\section*{Volovik effect and Simon--Lee scaling from a $2\times2$ node}

\paragraph{Model.}
Take independent $d$-wave layers, $n$ per repeat distance $d$, with a circular Fermi surface, $p_F=mv_F$, and a gap $\Delta_0\cos2\theta$ independent of temperature and field. Linearise about each of the four nodes. In the Nambu basis, which covers both spins,
\begin{equation}
H=v_Fp_1\tau_3+v_2p_2\tau_1+\epsilon,\qquad
E_\pm=\epsilon\pm\sqrt{v_F^2p_1^2+v_2^2p_2^2}.
\label{H}
\end{equation}
Here $\tau_i$ are Pauli matrices, $p_1,p_2$ are momenta from the node, normal and tangent to the Fermi surface, $v_2=2\Delta_0/p_F$, and $\epsilon=\mathbf p_F\cdot\mathbf v_s$ is the Doppler shift.

Premises: $B$ is uniform and normal to the layers. Each vortex has a point core and fills a disc carrying flux $\Phi_0=h/2e$, with azimuthal flow $v_s=\hbar/(2mr)$, treated as locally constant. With a suitable origin of the polar angle $\varphi$ for each node,
\begin{equation}
\epsilon=E_Bw,\quad w=\frac{R}{r}\sin\varphi,\quad
R=\sqrt{\frac{\Phi_0}{\pi B}},\quad E_B=\frac{\hbar v_F}{2R}.
\end{equation}
The linearisation presumes $k_BT,E_B\ll\Delta_0$.

\paragraph{Density of states.}
Counting states inside the constant-energy ellipses of four nodes and averaging over the disc gives, per layer and area,
\begin{equation}
N(E,B)=\nu E_B\,g(E/E_B),\quad g(u)=\langle|u-w|\rangle,\quad
\nu=\frac{2}{\pi\hbar^2v_Fv_2}.
\end{equation}
The even function $g$ has $g(0)=\langle R/r\rangle\langle|\sin\varphi|\rangle=4/\pi$ and $g''=2P$, where $P$ is the distribution of $w$:
\begin{equation}
P(w)=\frac{1}{\pi|w|^3}\int_0^\pi\sin^2\varphi\;\Theta(|w|-\sin\varphi)\,d\varphi,
\end{equation}
with $\Theta$ the step function. Integrating twice from $g'(0)=0$,
\begin{equation}
g(u)=\begin{cases}
\dfrac1\pi\left[\left(2u+\dfrac1u\right)\arcsin u+3\sqrt{1-u^2}\right],&0<u\le1,\\[2ex]
u+\dfrac1{2u},&u\ge1.
\end{cases}
\end{equation}
The normal state has $N_0=m/(\pi\hbar^2)=\nu\Delta_0$. Defining $\xi=\hbar v_F/(\pi\Delta_0)$ and $B_{c2}=\Phi_0/(2\pi\xi^2)$ gives the Volovik effect:
\begin{equation}
\frac{N(0,B)}{N_0}=\frac{4E_B}{\pi\Delta_0}=\sqrt{\frac{2B}{B_{c2}}}.
\end{equation}

\paragraph{Specific heat.}
For independent fermions, per volume, with $x=E/k_BT$,
\begin{equation}
\frac CT=\frac nd\,k_B^2\int_{-\infty}^{\infty}N(k_BTx,B)\,K(x)\,dx,\qquad
K(x)=\frac{x^2}{4\cosh^2(x/2)}.
\label{C}
\end{equation}
Hence, with $t=k_BT/E_B\propto T/\sqrt B$,
\begin{equation}
\frac{C}{T\sqrt B}=\frac nd\,\frac{k_B^2\,G(t)}{\hbar v_2\sqrt{\pi\Phi_0}},\qquad
G(t)=\int_{-\infty}^{\infty}g(tx)K(x)\,dx.
\label{G}
\end{equation}
Since $\int K\,dx=\pi^2/3$, $G(0)=4\pi/3$. For $t\to0$,
\begin{equation}
\frac CT=A\sqrt B,\qquad
A=\frac{4\sqrt\pi}{3}\,\frac nd\,\frac{k_B^2}{\hbar v_2\sqrt{\Phi_0}},
\end{equation}
independent of $v_F$. For $t\gg1$, $G\simeq9\zeta(3)\,t+(\ln2)/t$; the first term is the zero-field law $C\propto T^2$.

\paragraph{Numbers.}
Assume a model crystal with $v_F$ = 250 km/s, $v_2$ = 15 km/s, $\Delta_0$ = 30 meV, $n$ = 2, $d$ = 1.2 nm and molar volume $V_m$ = 100 cm$^3$/mol. At 1 T it has $R$ = 25.7 nm, $E_B$ = 3.21 meV and $N(0,B)/N_0$ = 0.136. Its coefficient is $AV_m$ = 1.04 mJ\,mol$^{-1}$K$^{-2}$T$^{-1/2}$. In the same unit, \eqref{G} gives:

\begin{center}
\begin{tabular}{cccc}
$B$ (T)&$T$ (K)&$t$&$CV_m/(T\sqrt B)$\\ \hline
1&4&0.107&1.07\\
1&8&0.215&1.16\\
0.25&4&0.215&1.16
\end{tabular}
\end{center}
The last two rows share $T/\sqrt B$ and collapse.

The scaled temperature $t$ is varied in the figure, which shows $CV_m/(T\sqrt B)$ from \eqref{G} with the parameters of the model crystal held fixed; all fields share this one curve. It rises from the Volovik limit $AV_m$ = 1.04 mJ\,mol$^{-1}$K$^{-2}$T$^{-1/2}$ and approaches the zero-field law $C\propto T^2$ from above. The two limiting lines cross at $t$ = 0.39, so the rows of the table lie on the field-dominated side.

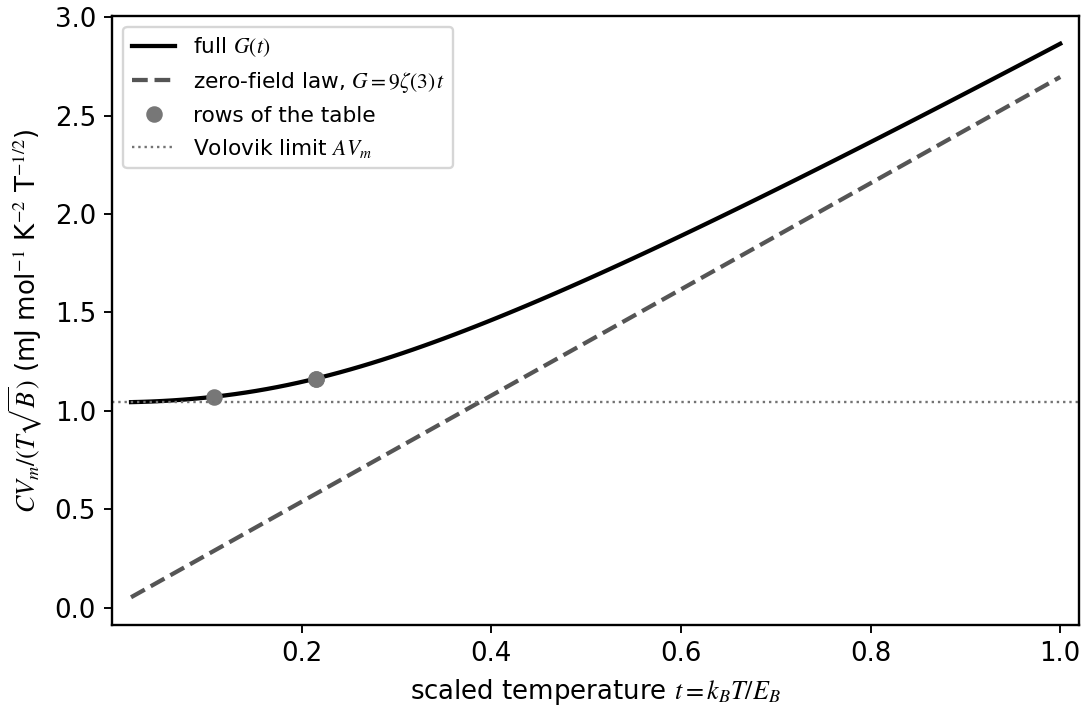

\paragraph{General statement.}
Drop the local treatment: in \eqref{H} let $\mathbf p=-i\hbar\nabla$, with wave functions changing sign around each vortex of a lattice of fixed shape. If neither cores nor screening supply a length, $\mathbf v_s=(\hbar/mR)\,\mathbf V(\mathbf r/R)$ with $\mathbf V$ independent of $B$. Measuring lengths in $R$ then makes $H/E_B$ independent of $B$. Levels scale as $E_B$ and their number per area as $R^{-2}$, so $N=\tilde N(E/E_B)/(R^2E_B)$, where $1/(R^2E_B)\propto\sqrt B$. Equation \eqref{C} yields Simon--Lee scaling,
\begin{equation}
\frac{C}{T\sqrt B}=F\!\left(\frac{T}{\sqrt B}\right).
\end{equation}
Scaling leaves $F$, including $F(0)$, undetermined. The local $2\times2$ model supplies the function \eqref{G}, with $F(0)=A$.